\section{The Petzval limit on the flat exposure field, inferred from focus data}

The field that a lens can expose on a flat wafer at one focus setting is bounded by the curvature of its image surface. This section infers that curvature from a table of focus positions and carries the errors of the table through to the size of the field.

\subsection{The data}

The lens is a model of a fused silica singlet: thin, plano-convex and in air, with focal length $f=100$~mm at the wavelength $\lambda=248$~nm. Its flat face is turned toward an object at infinity. An aperture stop stands at a distance $a$ in front of that face, and the mount confines $a$ to less than $30$~mm. The refractive index $n$ and the distance $a$ are unknown. The values found for them belong to the model, not to a real glass.

Light travels along $+z$, and $h$ is the signed height of an image point above the axis. The chief ray is the ray through the centre of the stop. A narrow pencil around it has two foci: the tangential focus, formed by rays in the plane that contains the axis and the chief ray, and the sagittal focus, formed by rays displaced perpendicular to that plane. Their axial positions $z_t$ and $z_s$ are read on a scale on which the paraxial focus has the unknown coordinate $z_0$. The following readings were made for this exercise and are rounded to whole micrometres.

\begin{center}
\begin{tabular}{rrr}
\hline
$h$ (mm) & $z_s$ ($\mu$m) & $z_t$ ($\mu$m)\\
\hline
$-9$ & $-321$ & $-454$\\
$-6$ & $-139$ & $-196$\\
$-3$ & $-24$ & $-42$\\
$0$ & $10$ & $11$\\
$3$ & $-26$ & $-37$\\
$6$ & $-134$ & $-192$\\
$9$ & $-323$ & $-451$\\
\hline
\end{tabular}
\end{center}

The errors of the 14 readings are taken to be independent, with zero mean and standard deviation $\sigma=2$~$\mu$m, rounding included. The heights and $f$ are at first taken to be free of error. We seek $z_0$, $n$ and $a$, the radius $R$ of the image surface that remains when astigmatism is removed, and the largest field that a flat wafer can then receive.

\subsection{The Petzval surface}

We use geometrical optics for a centred system of spherical surfaces and keep axial displacements to second order in $h$. An object or image surface has curvature $\kappa$ if it departs from its vertex plane by $-\kappa h^2/2$, so that for positive $\kappa$ its edge bends toward the incoming light.

Let a refracting surface separate the index $n_-$ from the index $n_+$. Its own curvature $c$ is counted positive when its centre $C$ lies downstream of its vertex. The signed distances $l$ and $l'$ of object and image from the vertex obey the paraxial equation $n_+/l'-n_-/l=(n_+-n_-)c$. In terms of the distances from $C$, $p=l-1/c$ and $p'=l'-1/c$, this reads
\begin{equation}
\frac{1}{n_+p'}-\frac{1}{n_-p}=c\left(\frac{1}{n_-}-\frac{1}{n_+}\right).
\end{equation}
Every line through $C$ is an axis of the surface. Pencils directed along such lines therefore image a sphere about $C$, with $\kappa=1/p$, on another sphere about $C$, with $\kappa'=1/p'$. Now give the object an additional curvature $\delta\kappa$. If $\beta$ is the lateral magnification, the additional sag is multiplied by the longitudinal magnification $(n_+/n_-)\beta^2$, while $h^2$ is multiplied by $\beta^2$. Hence $\delta\kappa'/n_+=\delta\kappa/n_-$, and for any object curvature
\begin{equation}
\frac{\kappa'}{n_+}-\frac{\kappa}{n_-}=c\left(\frac{1}{n_-}-\frac{1}{n_+}\right).
\label{eq:step}
\end{equation}
A flat face is the limit $c\to0$.

When Eq.~\eqref{eq:step} is summed over successive surfaces, the intermediate curvatures cancel. A thin element in air, with index $n_j$ and face curvatures $c_1$ and $c_2$, has the power $\phi_j=(n_j-1)(c_1-c_2)$ and contributes $(c_1-c_2)(1-1/n_j)=\phi_j/n_j$. A flat object thus leads to a surface, the Petzval surface, with curvature and radius
\begin{equation}
P=\sum_j\frac{\phi_j}{n_j},\qquad R=\frac{1}{|P|}.
\label{eq:petzval}
\end{equation}
The shapes of the elements, their spacings and the position of the stop do not enter.

Astigmatism is the separation of the two foci. By Seidel's third-order theory of centred systems, the tangential focus lies three times as far from the Petzval surface as the sagittal focus, and on the same side. With an astigmatism coefficient $A$,
\begin{equation}
z_s=z_0-(P+A)\frac{h^2}{2},\qquad z_t=z_0-(P+3\cdot A)\frac{h^2}{2}.
\label{eq:foci}
\end{equation}
For $A=0$ both foci lie on the Petzval surface.

\subsection{The forward model of the singlet}

To connect $P$ and $A$ with $n$ and $a$, we trace the chief ray. The convex face has the radius $r=(n-1)f$, and its centre $C$ lies a distance $r$ in front of the vertex. The paraxial focus is therefore at a distance $r+f=nf$ behind $C$. Because the lens is thin, the flat face is placed in the vertex plane.

A collimated beam at the field angle $\theta$ stays collimated behind the flat face, where it makes the angle $u$ with the axis, with $\sin\theta=n\sin u$. Its chief ray enters at the height $a\tan\theta$. The signed perpendicular distance of this ray from $C$ is $r\sin i$, where $i$ is the angle of incidence on the convex face. With $i'$ the angle of refraction,
\begin{equation}
\sin i=\sin u-\frac{a}{r}\tan\theta\cos u,\qquad \sin i'=n\sin i,
\label{eq:chief}
\end{equation}
and the ray leaves at the angle $u'=u-i+i'$ to the axis. Coddington's equations for a narrow collimated pencil give the distances along the ray from the face to the two foci:
\begin{equation}
L_s=\frac{r}{n\cos i-\cos i'},\qquad L_t=L_s\cos^2 i'.
\end{equation}
By symmetry, the sagittal focus lies on the line through $C$ parallel to the beam in the glass. The sine rule, applied to the triangle formed by $C$, the point of refraction and this focus, puts it at the distance $L_s\sin i'/\sin i=nL_s$ from $C$. The tangential focus precedes it along the ray by $L_s\sin^2 i'$. The coordinates of the foci are then
\begin{equation}
\begin{aligned}
h_s&=nL_s\sin u, & z_s&=z_0+nL_s\cos u-nf,\\
h_t&=h_s-L_s\sin^2 i'\,\sin u', & z_t&=z_s-L_s\sin^2 i'\,\cos u'.
\end{aligned}
\label{eq:trace}
\end{equation}

To first order in $\theta$, both heights equal $h=nfu=f\theta$, and $i'=ni=\theta(1-a/a_0)$ with $a_0=r/n$. To second order, $L_s=f(1-ni^2/2)$, so that
\begin{equation}
z_s=z_0-\frac{h^2}{2nf}-\frac{f i'^2}{2},\qquad z_t=z_s-f i'^2 .
\end{equation}
These expressions have the form of Eq.~\eqref{eq:foci}, with
\begin{equation}
P=\frac{1}{nf},\qquad A=\frac{1}{f}\left(1-\frac{a}{a_0}\right)^2,\qquad a_0=f\left(1-\frac1n\right).
\label{eq:forward}
\end{equation}
The value of $P$ agrees with Eq.~\eqref{eq:petzval}. The astigmatism vanishes when the stop stands at $a_0$, where the paraxial chief ray in the glass is directed along a line through $C$.

\subsection{Inversion}

Equation~\eqref{eq:foci} is linear in $z_0$, $P$ and $A$. For each row $k$ of the table define $x_k=h_k^2/2$, the mean focus $m_k=(z_{s,k}+z_{t,k})/2$ and the half difference $w_k=(z_{s,k}-z_{t,k})/2$. The model becomes
\begin{equation}
m=z_0-Mx,\qquad w=Ax,\qquad M=P+2\cdot A.
\end{equation}
The sum of the squared residuals of $z_s$ and $z_t$ is twice that of $m$ and $w$. The least-squares problem therefore separates into a straight line for $m$ and a line through the origin for $w$. With a bar for the average over the seven rows, the estimates are
\begin{equation}
M=-\frac{1}{S}\sum_k(x_k-\bar x)m_k,\qquad A=\frac{1}{Q}\sum_k x_kw_k,\qquad z_0=\bar m+M\bar x,
\label{eq:fit}
\end{equation}
where $S=\sum_k(x_k-\bar x)^2$ and $Q=\sum_k x_k^2$.

The table gives $\bar x=18.0$~mm$^2$, $S=1701$~mm$^4$ and $Q=3969$~mm$^4$, and from these $M=9.844$~m$^{-1}$, $A=1.609$~m$^{-1}$ and $z_0=11.6$~$\mu$m. The sum of the squared residuals of the readings, divided by $\sigma^2$, is $11.5$. Its expected value for 14 readings and three parameters is 11.

Solving Eq.~\eqref{eq:forward} for the parameters of the lens gives
\begin{equation}
P=M-2\cdot A,\qquad n=\frac{1}{Pf},\qquad a_0=f(1-Pf),\qquad a=a_0(1\mp q),
\label{eq:inverse}
\end{equation}
with $q=\sqrt{Af}$. Both foci are needed: mistaking the mean focal surface for the Petzval surface would give a radius $1/M=102$~mm in place of $R=151$~mm.

The readings follow two parabolas that both bend more strongly than the Petzval surface $z_0-Ph^2/2$, with the tangential focus three times as far from that surface as the sagittal focus. The plot shows $z_s$ and $z_t$ against $h$, together with Eq.~\eqref{eq:foci} for the fitted values $z_0=11.6$~$\mu$m, $P=6.626$~m$^{-1}$ and $A=1.609$~m$^{-1}$. The mean focal surface runs midway between the two foci and, at the outermost readings, lies $130$~$\mu$m in front of the Petzval surface.

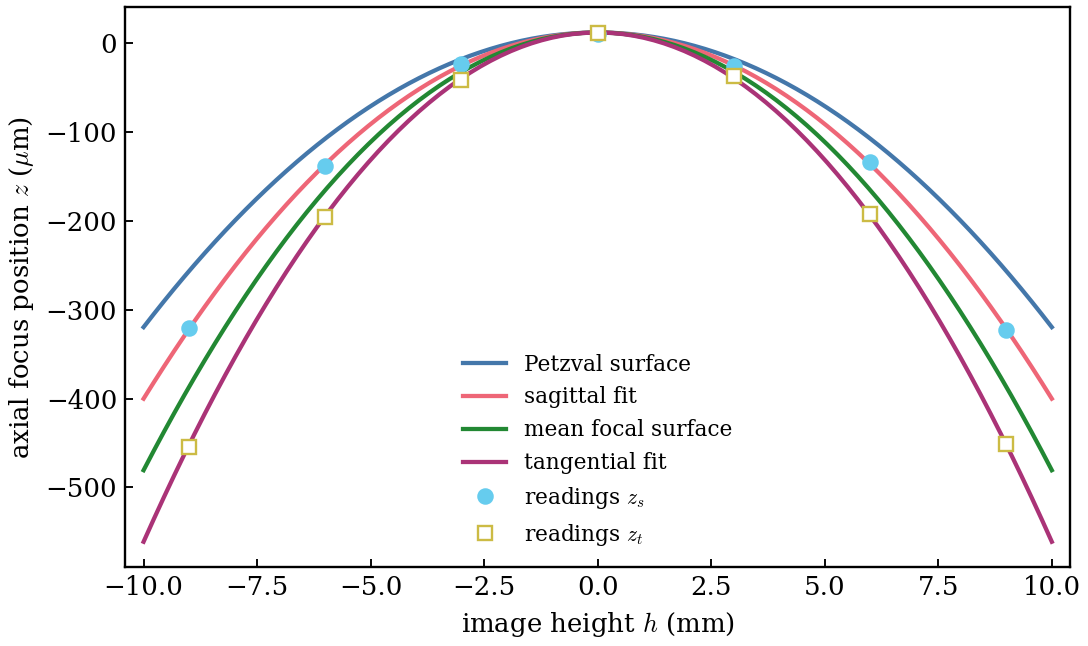

The stop distance has two solutions, $20.2$~mm and $47.3$~mm, because $A$ depends on the square of $a-a_0$. To second order in $h$ they predict the same readings. The bound set by the mount excludes the larger one, so the upper sign applies.

\subsection{Propagation of errors}

The quantities $m_k$ and $w_k$ each have the variance $\sigma^2/2$. They are uncorrelated, because the two readings in a row have equal variances. Since the estimates in Eq.~\eqref{eq:fit} are linear in them, $M$ and $A$ are uncorrelated too, and
\begin{equation}
\sigma_M^2=\frac{\sigma^2}{2S},\qquad \sigma_A^2=\frac{\sigma^2}{2Q},\qquad
\sigma_{z_0}^2=\frac{\sigma^2}{2}\left(\frac17+\frac{\bar x^2}{S}\right).
\end{equation}
For $P=M-2\cdot A$ it follows that
\begin{equation}
\sigma_P^2=\sigma^2\left(\frac{1}{2S}+\frac{2}{Q}\right),\qquad \operatorname{cov}(P,A)=-2\sigma_A^2 .
\label{eq:varP}
\end{equation}
The subtraction of the astigmatism accounts for $63$ percent of the variance of $P$. Both $S$ and $Q$ scale as the fourth power of the heights, so within Eq.~\eqref{eq:foci} doubling all heights at fixed $\sigma$ divides $\sigma_P$ by four.

To first order in the errors, Eq.~\eqref{eq:inverse} gives
\begin{equation}
\frac{\sigma_R}{R}=\frac{\sigma_n}{n}=\frac{\sigma_P}{P},\qquad \sigma_{a_0}=f^2\sigma_P .
\end{equation}
The stop distance depends on both $P$ and $A$, which are correlated. We therefore express its error through the uncorrelated pair, using $\delta P=\delta M-2\,\delta A$ and $\delta q=f\,\delta A/(2q)$:
\begin{equation}
\delta a=-f^2(1-q)\,\delta M+\left[2f^2(1-q)-\frac{a_0f}{2q}\right]\delta A .
\end{equation}
The variances of the two terms add. The inferred values, each with one standard deviation, are as follows.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Value & Unit\\
\hline
Paraxial focus $z_0$ & $11.6\pm0.8$ & $\mu$m\\
Astigmatism $A$ & $1.609\pm0.022$ & m$^{-1}$\\
Petzval curvature $P$ & $6.626\pm0.056$ & m$^{-1}$\\
Petzval radius $R$ & $150.9\pm1.3$ & mm\\
Index $n$ & $1.509\pm0.013$ & \\
Stop distance $a$ & $20.21\pm0.27$ & mm\\
Stop distance $a_0$ for $A=0$ & $33.74\pm0.56$ & mm\\
\hline
\end{tabular}
\end{center}

Systematic errors pass through the same linear formulas. An offset common to all readings changes $z_0$ and leaves $M$ and $A$ unchanged. A tilt of the reference plane adds a term proportional to $h_k$ to each $m_k$. It drops out of $M$, because the heights are symmetric about the axis and $\sum_k(x_k-\bar x)h_k=0$. An offset $b$ of the sagittal readings relative to the tangential ones adds $b/2$ to each $w_k$ and shifts the Petzval curvature by
\begin{equation}
\delta P=-\frac{b}{Q}\sum_k x_k .
\end{equation}
This shift equals $\sigma_P$ in magnitude for $|b|=1.8$~$\mu$m. If all heights are recorded too large by a factor $1+\epsilon$, then $M$ and $A$ are divided by $(1+\epsilon)^2$, and $R$ and $n$ are multiplied by it. An error in $f$ leaves $R$ unchanged and gives $\delta n/n=-\delta f/f$.

The truncation at second order is checked with Eq.~\eqref{eq:trace}. We insert the inferred $n$ and $a$ and take $\theta=0.09$~rad, the paraxial field angle of the outermost row. The traced foci then differ from the parabolas of Eq.~\eqref{eq:foci}, evaluated at $h_s$ and $h_t$, by at most $0.23$~$\mu$m, which is less than $\sigma/4$.

\subsection{The flat field}

Let the astigmatism be corrected, and let a focus error of $\pm d$ be allotted to field curvature. Over the field $|h|\le H$ the focus sweeps an axial interval of length $H^2/(2R)$. The greatest distance between a flat wafer and the points of this interval is smallest when the wafer lies at its middle, and it is then $H^2/(4R)$. Setting this distance equal to $d$ gives the Petzval limit
\begin{equation}
H=2\sqrt{dR},\qquad \frac{\sigma_H}{H}=\frac{\sigma_P}{2|P|}.
\label{eq:limit}
\end{equation}
The wafer is in focus on the circle $|h|=H/\sqrt2$, and the focus errors at the centre and at the edge have magnitude $d$ and opposite signs. With $R$ from Eq.~\eqref{eq:petzval}, the result holds for centred thin elements in air, a flat object, $A=0$ and sags of second order in $h$.

To fix $d$, we use the fact that a defocus $\delta z$ produces the wavefront error $\mathrm{NA}^2\delta z/2$ at the rim of the pupil, to second order in the numerical aperture $\mathrm{NA}$. Allowing a quarter of a wavelength gives $d=\lambda/(2\,\mathrm{NA}^2)$. For a prescribed $\mathrm{NA}=0.025$ this is $d=198$~$\mu$m. The distance $a_0$ exceeds the bound set by the mount. With the mount altered and the stop placed at $a_0$, the model lens covers
\begin{equation}
H=(10.94\pm0.05)\ \mathrm{mm}.
\end{equation}
The relative error of $0.43$ percent is half that of $R$.

With the stop left at $a$, both foci must lie within $\pm d$ of the wafer. For $P>0$ and $A\ge0$ they sweep an interval of length $(P+3\cdot A)H^2/2$, so the field height falls to
\begin{equation}
H_A=2\sqrt{\frac{d}{P+3\cdot A}},
\label{eq:HA}
\end{equation}
which is $8.32$~mm here. Equation~\eqref{eq:forward} makes $A$ non-negative at every stop position, so no stop position gives a field height above $H$ under this criterion.

Two corrections to $H$ remain to be evaluated. First, the new stop position is known to within $\sigma_{a_0}$, and a misplacement of that size leaves $A=(\sigma_{a_0}/a_0)^2/f$. By Eq.~\eqref{eq:HA} it lowers the field height by the fraction $\frac{3}{2}n(\sigma_{a_0}/a_0)^2$, or $0.063$ percent. Second, $H$ exceeds the largest height in the table, so the parabola has been extrapolated. For $a=a_0$, Eq.~\eqref{eq:chief} becomes $\sin i=\sin u\,(1-\cos u/\cos\theta)$, which is of third order in $\theta$. By Eq.~\eqref{eq:trace}, both foci then lie on the sphere of radius $nf$ about $C$, up to terms of sixth order. This sphere reaches the sag $2d$ at $H^2=4dR(1-d/R)$, which lowers $H$ by the fraction $d/(2R)$ to first order, or $0.066$ percent. Each correction is smaller than the statistical error of $H$.

Finally, write the printed half-pitch as $k_1\lambda/\mathrm{NA}$, with a fixed process factor $k_1$. The quarter-wave tolerance turns Eq.~\eqref{eq:limit} into $H=\sqrt{2\lambda R}/\mathrm{NA}$, so the number of half-pitches across the diameter of the field is
\begin{equation}
N=\frac{2H\,\mathrm{NA}}{k_1\lambda}=\frac{2}{k_1}\sqrt{\frac{2R}{\lambda}} .
\end{equation}
For a prescribed $k_1=0.5$ the data give $N=4413\pm19$. The numerical aperture has cancelled: raising it shrinks the half-pitch and the flat field in the same ratio. Splitting the singlet into thin elements of the same index in contact also leaves $N$ unchanged, since their powers add to $1/f$ and Eq.~\eqref{eq:petzval} again gives $R=nf$. At fixed $\lambda$ and $k_1$, doubling $N$ requires the magnitude of the Petzval sum to be divided by four.